\section*{Skew reduction by a resistive clock-mesh link}

\subsection*{Circuit and result}

Two clock nodes, 1 and 2, each have a capacitance $C$ to ground. Each node is fed by its own driver, modelled as an ideal voltage source $u_i(t)$ behind a resistance $R$. A mesh link, modelled as a pure resistance $R_s$, joins the nodes. All elements are lumped, linear, constant and positive, and the circuit has no inductance. Kirchhoff's current law for the node voltages $V_1$ and $V_2$ reads
\begin{equation}\label{eq:kcl}
\begin{aligned}
C\dot V_1 &= \frac{u_1-V_1}{R}-\frac{V_1-V_2}{R_s},\\
C\dot V_2 &= \frac{u_2-V_2}{R}+\frac{V_1-V_2}{R_s},
\end{aligned}
\end{equation}
where a dot denotes a time derivative. Both nodes are at zero voltage at $t=0$. The sources are identical ramps of swing $V_0$, rise time $t_r$ and slope $k=V_0/t_r$, offset by a time $d$ with $0<d<t_r$:
\begin{equation}\label{eq:ramp}
u_1(t)=\begin{cases}0, & t<0,\\ kt, & 0\le t\le t_r,\\ V_0, & t>t_r,\end{cases}
\qquad u_2(t)=u_1(t-d).
\end{equation}
We call the interval $d\le t\le t_r$, in which both sources rise, the \emph{common ramp}. Node $i$ crosses a threshold $V_{\mathrm{th}}$, the same for both nodes, at time $t_i$. The \emph{skew} is $S=t_2-t_1$, positive when node 2 is late.

The result derived below is that, on the common ramp, each node voltage is a straight line of slope $k$ plus a decaying transient. The two lines are offset in time by the \emph{settled skew}
\begin{equation}\label{eq:result}
S_\infty=\eta\,d,\qquad \eta=\frac{1}{1+2R/R_s}.
\end{equation}
The settled skew is independent of $C$, of the slope and of the threshold. The factor $\eta$ lies between 0 and 1: removing the link ($R_s\to\infty$) leaves the full offset $d$, and a link with $R_s=2R$ halves it.

\subsection*{Route 1: normal modes in the time domain}

\paragraph{Decoupling.}
Define the mean voltage $M=(V_1+V_2)/2$, the difference $D=V_1-V_2$ and the time constant $\tau=RC$. The link current cancels in the sum of the two equations \eqref{eq:kcl} and appears twice in their difference. Multiplying by $R$ gives
\begin{equation}
\tau\dot M+M=\frac{u_1+u_2}{2},\qquad
\tau\dot D+\Bigl(1+\frac{2R}{R_s}\Bigr)D=u_1-u_2 .
\end{equation}
With the definition of $\eta$, the second equation becomes
\begin{equation}
\eta\tau\dot D+D=\eta\,(u_1-u_2).
\end{equation}
Each mode is therefore a first-order lag. The mean has gain 1 and time constant $\tau$, and the difference has gain $\eta$ and time constant $\eta\tau$.

\paragraph{Solution.}
The equation $\theta\dot g+g=t$ with $g(0)=0$ has the solution
\begin{equation}
g_\theta(t)=t-\theta\bigl(1-e^{-t/\theta}\bigr),\qquad t\ge0 .
\end{equation}
On the common ramp, source 1 has been rising for a time $t$ and source 2 for a time $t-d$. Superposition gives
\begin{equation}
M=\frac{k}{2}\bigl[g_\tau(t)+g_\tau(t-d)\bigr],\qquad
D=\eta k\bigl[g_{\eta\tau}(t)-g_{\eta\tau}(t-d)\bigr].
\end{equation}
Collecting the exponentials, we obtain
\begin{equation}\label{eq:modes}
M=k\Bigl[t-\tau-\frac d2+A(t)\Bigr],\qquad D=k\bigl[\eta d-2B(t)\bigr],
\end{equation}
with the positive transients
\begin{equation}\label{eq:AB}
\begin{aligned}
A(t)&=\frac{\tau}{2}\bigl(1+e^{-d/\tau}\bigr)e^{-(t-d)/\tau},\\
B(t)&=\frac{\eta^2\tau}{2}\bigl(1-e^{-d/(\eta\tau)}\bigr)e^{-(t-d)/(\eta\tau)} .
\end{aligned}
\end{equation}
The node voltages $V_1=M+D/2$ and $V_2=M-D/2$ are then
\begin{equation}\label{eq:nodes}
\begin{aligned}
V_1&=k\,[\,t-a_1+A-B\,], & a_1&=\tau+\tfrac12(1-\eta)d,\\
V_2&=k\,[\,t-a_2+A+B\,], & a_2&=\tau+\tfrac12(1+\eta)d .
\end{aligned}
\end{equation}
As $A$ and $B$ decay, the voltages approach the parallel lines $k(t-a_i)$. These lines reach the threshold at the times $V_{\mathrm{th}}/k+a_i$, which differ by $a_2-a_1=\eta d$. This proves \eqref{eq:result}. Compared with the unlinked circuit, in which $\eta=1$, the early line is delayed by $(1-\eta)d/2$ and the late line is advanced by the same amount.

\paragraph{Distance from the settled value.}
Suppose that both crossings lie on the common ramp, with $t_1>d$, and define
\begin{equation}
q=e^{-(t_1-d)/\tau}<1 .
\end{equation}
The inequalities $1-e^{-x}\le x$ and $\eta<1$, applied to \eqref{eq:AB}, give $2B(t_1)\le\eta d\,q$. Hence
\begin{equation}\label{eq:Dbound}
\eta kd\,(1-q)\le D(t_1)\le\eta kd .
\end{equation}
The slope of the late node is $\dot V_2=k[1-A/\tau-B/(\eta\tau)]$. For $x>0$,
\begin{equation}
\eta\bigl(1-e^{-x/\eta}\bigr)=\int_0^x e^{-y/\eta}\,dy\le\int_0^x e^{-y}\,dy=1-e^{-x}.
\end{equation}
Setting $x=d/\tau$ shows that $A/\tau+B/(\eta\tau)\le e^{-(t-d)/\tau}$. Thus $V_2$ rises throughout the common ramp, and $k(1-q)\le\dot V_2\le k$ from $t_1$ onward. Since $D(t_1)>0$, node 2 crosses after node 1.

Between $t_1$ and $t_2$, node 2 climbs from $V_{\mathrm{th}}-D(t_1)$ to $V_{\mathrm{th}}$. By the mean value theorem, $S=D(t_1)/\dot V_2(\xi)$ for some $\xi$ between the crossings. Combining \eqref{eq:Dbound} with the bounds on the slope gives
\begin{equation}\label{eq:bound}
(1-q)\,\eta d\le S\le\frac{\eta d}{1-q}.
\end{equation}

\subsection*{Route 2: charge balance over a whole edge}

This route integrates the currents over the transition instead of solving for the waveforms. Let $u_1$ be any bounded edge that is zero for $t<0$ and equals $V_0$ after a finite time, and let $u_2(t)=u_1(t-d)$.

\paragraph{The edge completes.}
Once both sources have reached $V_0$, put $x_i=V_i-V_0$ and $E=\tfrac12C(x_1^2+x_2^2)$. Equation \eqref{eq:kcl} gives
\begin{equation}\label{eq:energy}
\dot E=-\frac{x_1^2+x_2^2}{R}-\frac{(x_1-x_2)^2}{R_s}\le-\frac{2E}{RC}.
\end{equation}
Both deviations $x_i$ are therefore bounded by a constant times $e^{-t/RC}$. Each capacitor ends with the charge $CV_0$, and the integrals below converge.

\paragraph{Arrival times.}
Define the \emph{mean arrival time} of a waveform $w$ that goes from 0 to $V_0$ as
\begin{equation}
T[w]=\int_0^\infty\Bigl(1-\frac{w(t)}{V_0}\Bigr)dt .
\end{equation}
A step at $t=0$ has $T=0$. Delaying a waveform by $d$ adds $d$ to $T$, so $T[u_2]-T[u_1]=d$. If a resistance $r$ has the waveforms $w_a$ and $w_b$ at its ends, the total charge that passes from $a$ to $b$ is
\begin{equation}\label{eq:ohm}
Q=\int_0^\infty\frac{w_a-w_b}{r}\,dt=\frac{V_0}{r}\bigl(T[w_b]-T[w_a]\bigr).
\end{equation}
The mean arrival time thus increases across a resistor by $rQ/V_0$ in the direction of the charge flow.

\paragraph{Charge balance.}
Write $T_i=T[V_i]$, and let $Q_s$ be the total charge that crosses the link from node 1 to node 2. Driver 1 supplies $CV_0+Q_s$, and driver 2 supplies $CV_0-Q_s$. Applying \eqref{eq:ohm} to the three resistors gives
\begin{equation}\label{eq:balance}
\begin{aligned}
T_1-T[u_1]&=RC+RQ_s/V_0,\\
T_2-T[u_2]&=RC-RQ_s/V_0,\\
T_2-T_1&=R_sQ_s/V_0 .
\end{aligned}
\end{equation}
Subtracting the first line from the second cancels $RC$ and leaves $T_2-T_1=d-2RQ_s/V_0$. Equating this to the third line yields
\begin{equation}\label{eq:charge}
Q_s=\frac{V_0\,d}{R_s+2R},\qquad T_2-T_1=\frac{R_s}{R_s+2R}\,d=\eta d .
\end{equation}
The offset $d$ is shared among the series resistances $R$, $R_s$ and $R$ in proportion to their values, and the share of the link is the difference between the mean arrival times of the nodes.

\paragraph{From mean arrival to threshold crossing.}
Let $V_0\sigma_i(t)$ be the response of node $i$ when $u_1$ is a step of height $V_0$ at $t=0$ and $u_2$ is the same step at $t=d$. Its mean arrival time is
\begin{equation}
b_i=\int_0^\infty\bigl(1-\sigma_i\bigr)\,dt .
\end{equation}
A step is one of the edges allowed above, so \eqref{eq:charge} gives $b_2-b_1=\eta d$.

The pair of ramps \eqref{eq:ramp} is a superposition of such pairs of steps, each of height $k\,dt'$, starting at times $t'$ between 0 and $t_r$. By linearity and time invariance, for $0\le t\le t_r$,
\begin{equation}\label{eq:tail}
V_i(t)=k\int_0^t\sigma_i(t')\,dt'
=k\Bigl[t-b_i+\int_t^\infty\bigl(1-\sigma_i(t')\bigr)\,dt'\Bigr].
\end{equation}
Both step sources are constant after $t=d$, so by \eqref{eq:energy} the last integral is bounded by a constant times $e^{-(t-d)/RC}$. On the common ramp the voltages therefore approach the parallel lines $k(t-b_i)$. Their offset in time is $b_2-b_1=\eta d$, which proves \eqref{eq:result} a second time.

\subsection*{What each route assumes}

\paragraph{Both routes.}
Both start from the lumped linear circuit \eqref{eq:kcl}, with equal driver resistances, initially discharged nodes and sources that are identical apart from the delay. To identify $S_\infty$ with the threshold skew $S$, both need the crossings to fall on the common ramp after the transients have decayed.

\paragraph{Route 1.}
Equal capacitances are used in the first step, where they decouple the mean from the difference. The linear ramp is used in the solution of each mode. These premises give the full transient and the bound \eqref{eq:bound}, in which $C$ enters through $q$. Reaching $q\le q_0$ for a chosen $q_0<1$ requires $t_1-d\ge RC\ln(1/q_0)$, so the common ramp must last at least that long. The load thus sets the time needed to settle, while the resistance ratio sets the factor $\eta$.

\paragraph{Route 2.}
The sources must end at the same constant voltage, so that the charge through the link is finite. The shape of the edge is not used in \eqref{eq:charge}, which therefore holds for mean arrival times at any rise time and any $C$. The linear ramp enters in the last step, \eqref{eq:tail}.

Equal capacitances are used where $RC$ cancels in \eqref{eq:balance}. With unequal loads $C_1$ and $C_2$, take $E=\tfrac12(C_1x_1^2+C_2x_2^2)$; the inequality \eqref{eq:energy} then holds with the larger load in place of $C$. The first two lines of \eqref{eq:balance} contain $RC_1$ and $RC_2$, and the same subtraction gives
\begin{equation}
T_2-T_1=\eta\,\bigl[d+R(C_2-C_1)\bigr].
\end{equation}
The link reduces the difference in mean arrival times caused by a load mismatch by the same factor $\eta$ as that caused by the source offset.

\subsection*{Numbers for a model top-metal link}

Take a model of one top-metal link in the clock mesh of a server processor. All its parameters are assumed, and the results belong to the model. The link has a sheet resistance of 0.05~$\Omega$ per square, a length of 400~$\mu$m and a width of 1~$\mu$m. Sheet resistance times length over width gives $R_s$ = 20~$\Omega$. The drivers have $R$ = 30~$\Omega$, $V_0$ = 0.8~V, $t_r$ = 50~ps and $d$ = 8~ps, and the threshold is $V_0/2$.

Equation \eqref{eq:result} gives $\eta$ = 0.250 and $S_\infty$ = 2~ps. By \eqref{eq:charge}, the link carries $Q_s$ = 80~fC per edge. For three assumed loads, the table lists the crossing times found by solving $V_i(t_i)=V_0/2$ with \eqref{eq:nodes}, the resulting skew, and the bounds \eqref{eq:bound}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$C$ (fF) & $RC$ (ps) & $t_1$ (ps) & $t_2$ (ps) & $S$ (ps) & bounds on $S$ (ps)\\
\hline
150 & 4.5 & 32.49 & 34.49 & 2.004 & 1.991 to 2.009\\
300 & 9.0 & 36.74 & 38.79 & 2.053 & 1.918 to 2.086\\
600 & 18.0 & 44.00 & 46.23 & 2.233 & 1.729 to 2.313\\
\hline
\end{tabular}
\end{center}

In each row both crossings lie on the common ramp, and $S$ lies within its bounds. The remaining transient raises $S$ above $S_\infty$ by 0.20\,\% for the smallest load and by 12\,\% for the largest. By \eqref{eq:charge}, the mean arrival times differ by 2~ps for all three loads.

The skew stays close to $S_\infty$ at small loads and rises above it at larger ones, where less of the transient has decayed by the time of the crossings and the bounds \eqref{eq:bound} spread apart. The figure shows $S$ and its bounds against $C$ for $R$ = 30~$\Omega$, $R_s$ = 20~$\Omega$, $t_r$ = 50~ps, $d$ = 8~ps and the threshold $V_0/2$. Both crossings lie on the common ramp over the whole range.

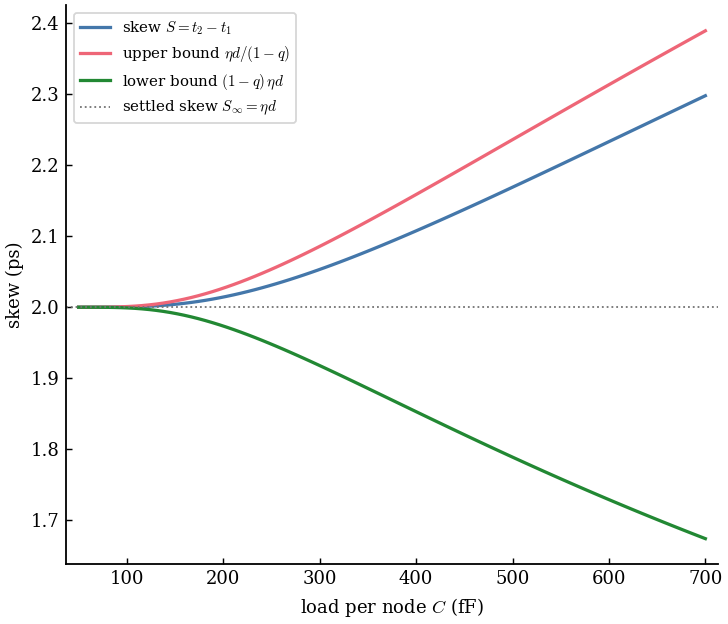

